Equal-reorganisation discretisation of an Ohmic bath and its recurrence time

1. Premises

A coordinate q of mass M and momentum p moves in a potential V(q). It is coupled linearly to harmonic bath modes with mass-weighted coordinates x_j, momenta p_j, angular frequencies ω_j > 0 and real couplings c_j:

H = p²/(2M) + V(q) + Σ_j [p_j²/2 + (ω_j²/2)(x_j − c_j q/ω_j²)²].   (1)

The spectral density is defined for ω > 0 by

J(ω) = (π/2) Σ_j (c_j²/ω_j) δ(ω − ω_j).   (2)

The bath to be represented is the Ohmic continuum with cutoff frequency ω_c,

J(ω) = (π/2) α ω exp(−ω/ω_c).   (3)

Since q is a length, the positive constant α has the dimension mass/time. We seek N pairs (ω_j, c_j) to stand in for (3), and the times at which their discreteness shows.

2. The reorganisation energy and the memory kernel

Let every mode sit at its potential minimum for q = 0, and move q suddenly to d. The reorganisation energy λ is the energy released as the modes relax to their new minima.

Predict: which combination of c_j and ω_j measures the contribution of one mode?

Setting x_j = 0 and q = d in (1) stores the energy c_j²d²/(2ω_j²) in mode j, and this falls to zero at the new minimum. The combination is c_j²/ω_j². Summing, and using (2) and then (3),

λ = (d²/2) Σ_j c_j²/ω_j² = (d²/π) ∫₀^∞ [J(ω)/ω] dω = α ω_c d²/2.   (4)

The same combination governs the dynamics. With dots for time derivatives, (1) gives ẍ_j + ω_j² x_j = c_j q. The driven part of the solution is (c_j/ω_j) ∫₀^t sin[ω_j(t − s)] q(s) ds. Integrating it by parts and writing y_j = x_j − c_j q/ω_j² gives

y_j(t) = y_j(0) cos ω_j t + [p_j(0)/ω_j] sin ω_j t − (c_j/ω_j²) ∫₀^t cos[ω_j(t − s)] q̇(s) ds.

Insert this into M q̈ = −V′(q) + Σ_j c_j y_j. The first two terms form a force F(t) fixed by the initial conditions, and the third gives friction with memory:

M q̈ + V′(q) + ∫₀^t K(t − s) q̇(s) ds = F(t),

K(t) = Σ_j (c_j²/ω_j²) cos ω_j t = (2/π) ∫₀^∞ [J(ω)/ω] cos ωt dω.   (5)

From here on K denotes the continuum kernel, K_N the kernel of N modes, and τ = ω_c t ≥ 0. For (3),

K(t) = α Re[1/(1/ω_c − it)] = α ω_c/(1 + τ²).   (6)

Its integral over positive times is πα/2, which defines the friction rate γ = πα/(2M).

3. Equal shares

Both (4) and (5) are integrals with the weight J/ω. We therefore require each mode to carry the same share of this weight.

Predict: in which variable are equal shares equally wide?

Take the fraction of the weight lying above ω:

u(ω) = (1/ω_c) ∫_ω^∞ exp(−ω′/ω_c) dω′ = exp(−ω/ω_c).

Cut the interval 0 < u ≤ 1 into N cells, cell j running from (j − 1)/N to j/N. We choose to put each mode at the midpoint of its cell, u_j = (j − 1/2)/N. Inverting u(ω) gives

ω_j = −ω_c ln[(j − 1/2)/N],   j = 1, …, N.   (7)

In this numbering the frequencies descend. The highest is ω_1 = ω_c ln 2N, and the lowest is ω_N ≈ ω_c/(2N) for N ≫ 1.

By (2), mode j contributes (π/2) c_j²/ω_j² to ∫(J/ω) dω. By (3), its cell holds (π/2) α ω_c/N. Equating the two gives

c_j = ω_j √(α ω_c/N).   (8)

The positive root is a convention, because reversing the signs of x_j and p_j reverses that of c_j in (1).

Predict: how many modes are needed to reproduce λ?

One suffices. Inserting (8) into the sum in (4),

λ_N = (d²/2) · N · α ω_c/N = α ω_c d²/2 = λ.   (9)

The reorganisation energy is exact for every N, and so is K_N(0) = K(0) = α ω_c.

4. Convergence at a fixed time

In the variable u, the two kernels are an integral and its midpoint sum:

K(t)/K(0) = ∫₀¹ cos(τ ln u) du,   K_N(t)/K(0) = (1/N) Σ_j cos(τ ln u_j).   (10)

The slope of a cosine is at most 1 in magnitude, so within cell j the integrand differs from its midpoint value by at most τ|ln(u/u_j)|.

For j ≥ 2 this is at most τ ln[j/(j − 1)]. Each cell has width 1/N, and the logarithms telescope, so these cells together contribute an error of at most (τ/N) ln N. In the first cell put u = v/N; its error is at most (τ/N) ∫₀¹ |ln 2v| dv = (τ/N) ln 2. Adding the two,

|K_N(t) − K(t)|/K(0) ≤ (ω_c t/N) ln 2N.   (11)

At any fixed time, K_N therefore converges to K as N → ∞.

5. Spacing and recurrence

The kernel decays because its cosines fall out of phase. Two neighbouring modes regain their relative phase after a time 2π divided by their spacing.

Predict: which neighbours take longest, and how long do they take?

From (7) and the series ln[(1 + z)/(1 − z)] = 2z + 2z³/3 + … with z = 1/(2j),

Δ_j = ω_j − ω_(j+1) = ω_c ln[(j + 1/2)/(j − 1/2)] = (ω_c/j)[1 + 1/(12j²) + …].   (12)

The spacing is smallest for the lowest pair, j = N − 1, where it approaches ω_c/N for N ≫ 1. The low-frequency modes thus rephase at the recurrence time

T_R = 2πN/ω_c.   (13)

The boundary between cells j and j + 1 lies at the frequency ω for which j = N exp(−ω/ω_c). By (12), the modes around that frequency rephase at about 2πj/ω_c, that is, at

T(ω) = T_R exp(−ω/ω_c),   provided N exp(−ω/ω_c) ≫ 1.   (14)

Hence T_R is the latest of the first rephasing times; modes of higher frequency return earlier.

6. The size of the recurrence

Predict: does K_N climb back to K(0) when a group of neighbours rephases?

To find what such a group contributes, write K_N/K(0) = Re S with S = (1/N) Σ_j exp(iω_j t). Poisson's summation formula reads

Σ_j δ(x − j + 1/2) = Σ_m (−1)^m exp(2πimx),

where both sums run over all integers and the sum over m is taken symmetrically. Multiply it by (1/N) exp[iτ ln(N/x)], which is bounded and smooth for x > 0, and integrate over 0 < x < N. The left side picks out the N modes, so

S = Σ_m (−1)^m (1/N) ∫₀^N exp[iφ_m(x)] dx,   φ_m(x) = τ ln(N/x) + 2πmx.   (15)

The term m = 0 equals 1/(1 − iτ), whose real part reproduces (6). The other terms make up the discretisation error.

The phase is stationary where φ_m′ = −τ/x + 2πm vanishes, at x_m = τ/(2πm). This point lies inside the interval when m ≥ 1 and 0 < t < mT_R. There φ_m″ = τ/x_m², so the stationary region has a width x_m/√τ.

Suppose that τ ≫ 1 and that N − x_m is large compared with this width. The method of stationary phase then gives term m, which we call the m-th echo, the modulus

A_m = (1/N) √(2π/φ_m″) = (1/(mN)) √(τ/(2π)).

For the first echo this is

A_1 = √[t/(N T_R)].   (16)

Its frequency is ω_c ln(N/x_1) = ω_c ln(T_R/t), which is relation (14) solved for ω. The first echo thus sweeps downward through the bath, growing as √t, until its stationary point leaves the low-frequency end at T_R. Near that time its size is of order 1/√N relative to K(0). Because the spacing is uneven, of order √N of the N modes add in phase, and this echo is a partial revival.

Two consequences follow. First, for τ ≫ 1 the continuum kernel is K(0)/τ², and A_1 overtakes 1/τ² at

τ_× = (2πN²)^(1/5).   (17)

For large N the first echo therefore exceeds the tail of the continuum kernel long before T_R.

Second, a vibration q ∝ cos Ωt forces mode j with an amplitude proportional to c_j/(ω_j² − Ω²), which is resonant at ω_j = Ω. The resonant modes rephase at T(Ω). To postpone this beyond a time t_run, (13) and (14) require

N > (ω_c t_run/(2π)) exp(Ω/ω_c).   (18)

7. Illustration: a hydrogen vibration on Si(100)

Model a hydrogen atom on Si(100) as an oscillator of mass M = 1.008 amu with an assumed wavenumber of 600 cm⁻¹, so that Ω = 113 ps⁻¹. The phonon bath is assumed to have the form (3), with an assumed friction rate γ = 10 ps⁻¹ and the assumed cutoff ω_c = k_BΘ_D/ħ. The Debye temperature of silicon, Θ_D = 645 K (compiled value, Råsander 2015), then gives ω_c = 84.4 ps⁻¹. All results below belong to this model.

Take N = 100. Equation (7) gives frequencies from 0.423 to 447 ps⁻¹. With α = 2Mγ/π and a displacement d = 0.2 Å, the continuum formula (4) gives λ = 1.12 meV, and the sum over the modes gives 1.12 meV.

The lowest spacing is 0.853 ps⁻¹, so the lowest pair rephases after 7.37 ps. Equation (13) gives T_R = 7.44 ps.

Predict: do the modes resonant with the hydrogen vibration stay free of recurrence during a run of t_run = 5 ps, which is shorter than T_R?

They do not. With Ω/ω_c = 1.34, equation (14) gives T(Ω) = 1.95 ps. At that time (16) gives A_1 = 0.0512, whereas the continuum kernel has fallen to K/K(0) = 3.7 × 10⁻⁵. By (17), the first echo overtakes the tail at about 0.11 ps.

To isolate the resonant modes, weight each term of S by exp[−(ω_j − Ω)²/(2σ²)] with σ = ω_c/5. In the stationary-phase limit each echo is multiplied by the weight at its own frequency. At t = T(Ω) this weight is 1 for the first echo and 0.0025 for the second, which lies at Ω + ω_c ln 2. The weighted sum should therefore have a modulus close to A_1. Direct summation over the modes gives 0.0509 at T(Ω), against 5.2 × 10⁻¹⁰ at T(Ω)/4.

The modulus of the weighted sum is plotted against time for N = 100 and σ = ω_c/5, together with the first echo (16) multiplied by the weight at its frequency ω_c ln(T_R/t). Both rise from almost zero to a peak near T(Ω) = 1.95 ps, as the echo sweeps down through the modes resonant with the vibration. On the falling side the direct sum oscillates about the first echo, because the second echo enters the weighted band and beats with it.

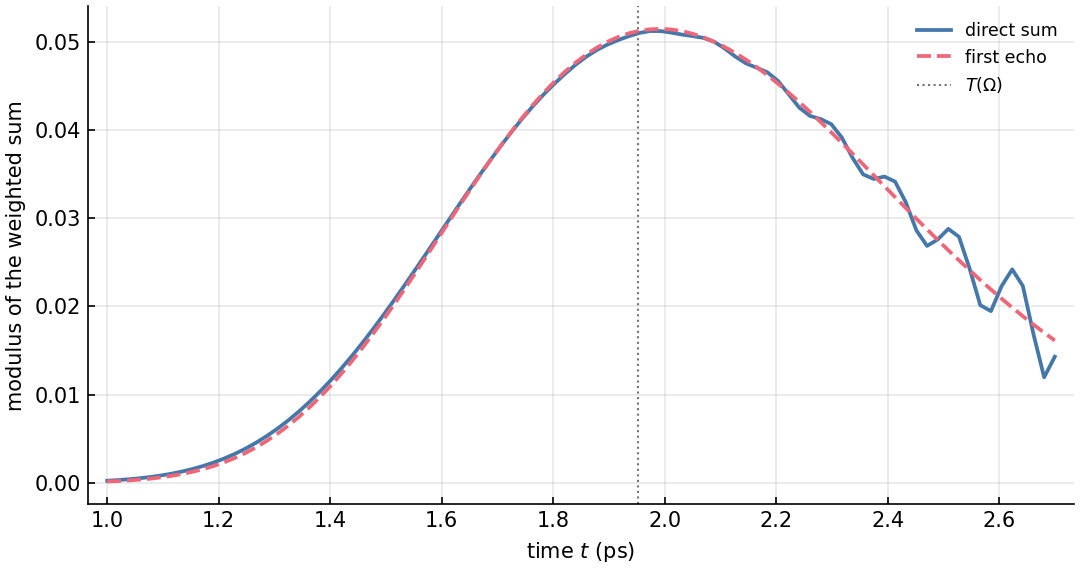

The 100 modes thus reproduce the reorganisation energy exactly and have a low-frequency recurrence time of 7.44 ps, but those resonant with the hydrogen vibration rephase after 1.95 ps. By (18), moving that return beyond 5 ps takes at least 257 modes.